**Student:** Here are readings made up for the exercise. Nickel-coated beads, placed one at a time in gas containing F atoms at 1 Torr and 300 K, receive these recombination powers, with independent relative standard errors $\sigma$ = 2%.

| Radius $a$ (mm) | Power $P$ (mW) |
|---|---|
| 4 | 8.4 |
| 8 | 21.5 |
| 12 | 36.2 |

I want the distant atom density $n$ and the probability $g$ that a striking atom recombines. But tripling the radius multiplies the power by 4.31, not nine!

**Lecturer:** The bead depletes its surroundings. Assume dilute atoms in steady, stagnant gas, remote walls, no gas-phase recombination, beads held at the gas temperature, and Fick's law up to the surface. Our model has an assumed diffusivity $D$ = 200 cm²/s and an assumed energy $E$ = 1.6 eV released per molecule, of which the bead keeps a fraction $B$. For mass $m$ = 19 amu, the mean speed is $v=\sqrt{8k_BT/\pi m}$ = 578 m/s.

**Student:** Then the net inward flux is $J=gn_sv/4$, with $n_s$ the surface density.

**Lecturer:** You omitted the drift. Take a Maxwellian drifting inward at $J/n_s$; to first order in the drift, its incident flux is $n_sv/4+J/2$. A fraction $g$ of that equals $J$, so

$$J=hn_s,\qquad h=\frac{gv}{2(2-g)}.$$

Steady spherical diffusion gives the profile $n-(n-n_s)a/r$, hence $J=D(n-n_s)/a$. Equating the fluxes gives $n_s=n/(1+x)$, with $x=ha/D$. Each recombining atom deposits $BE/2$:

$$P=4\pi a^2B\,\frac E2\,\frac{hn}{1+ha/D}.$$

**Student:** Three readings, so I get $g$, $B$ and $n$.

**Lecturer:** No: $B$ and $n$ enter as a product. Rearrange:

$$y\equiv\frac{4\pi a^2}{P}=c+sa,\qquad s=\frac{2}{BnED},\qquad c=\frac{sD}{h}.$$

Label the smallest bead 1 and the largest 2. Then

$$s=\frac{y_2-y_1}{a_2-a_1},\qquad c=\frac{a_2y_1-a_1y_2}{a_2-a_1},$$

$$h=\frac{Ds}{c},\qquad g=\frac{4h}{v+2h},\qquad Bn=\frac{2}{EDs}.$$

The model yields $h$ = 6.0 m/s, $g$ = 0.040 and $Bn$ = 1.2 × 10¹⁴ cm⁻³. With $B\le1$, that product is a lower bound on $n$.

**Student:** Any two points fit a line.

**Lecturer:** The middle bead tests it. The line predicts 21.8 mW, within that reading's standard error.

**Student:** So $g$ is good to 2% too?

**Lecturer:** Propagate the errors. Treat radii and temperature as error-free and put $\epsilon_i=\delta P_i/P_i$. To first order $\delta y_i=-c(1+x_i)\epsilon_i$, so

$$\frac{\delta(Bn)}{Bn}=\frac{(1+x_2)\epsilon_2-(1+x_1)\epsilon_1}{x_2-x_1},$$

$$\frac{\delta h}{h}=K(\epsilon_1-\epsilon_2),\qquad K=\frac{(1+x_1)(1+x_2)}{x_2-x_1},$$

and $\delta g/g=(1-g/2)\,\delta h/h$. Here $x_1$ = 1.19, $x_2$ = 3.58 and $K$ = 4.21. Adding in quadrature, $Bn$ is uncertain by 4.3%, and $g$ by $\sqrt2(1-g/2)K\sigma$ = 12%.

**Student:** What if my calibration or your assumptions are wrong?

**Lecturer:** A common calibration error, $\epsilon_1=\epsilon_2$, cancels in $g$ and passes fully into $Bn$. An error in $E$ likewise spares $g$. One in $D$ affects both, because the inferred $h\propto D$ and $Bn\propto1/(ED)$.

**Student:** Surely larger beads would pin down $g$ better.

**Lecturer:** Not at fixed $\sigma$ and ratio $\rho=a_2/a_1$. Then

$$K=\frac{1/x_1+1+\rho+\rho x_1}{\rho-1},$$

whose minimum, $(\sqrt\rho+1)/(\sqrt\rho-1)$ = 3.73, lies at $x_1x_2=1$. Your beads are already beyond it. For $x\gg1$ the power tends to $2\pi aDBEn$, which no longer contains $g$.

You can follow the approach to this diffusion limit in the plot of $P$ against radius, drawn with our assumed $D$ and $E$ and the inferred $h$ = 6.0 m/s and $Bn$ = 1.2 × 10¹⁴ cm⁻³. The power bends from the surface limit $2\pi a^2hBEn$ toward $2\pi aDBEn$, and the two lines cross at $x=1$, where $a=D/h$ = 3.4 mm. Your three beads lie in the bend, on the diffusion side, which is why tripling the radius multiplied the power by 4.31, between three and nine.

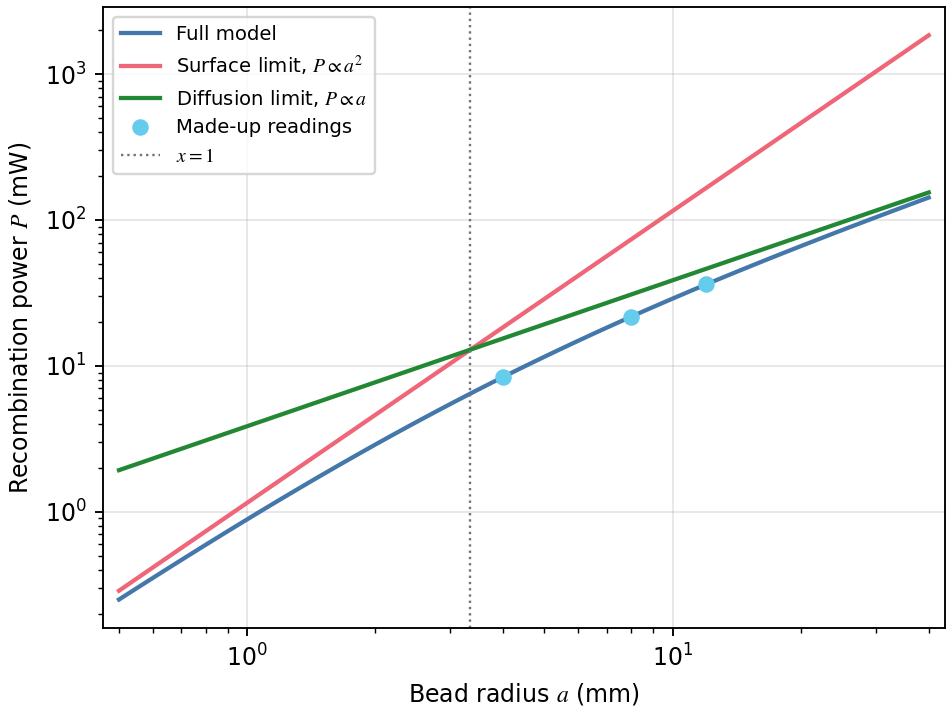

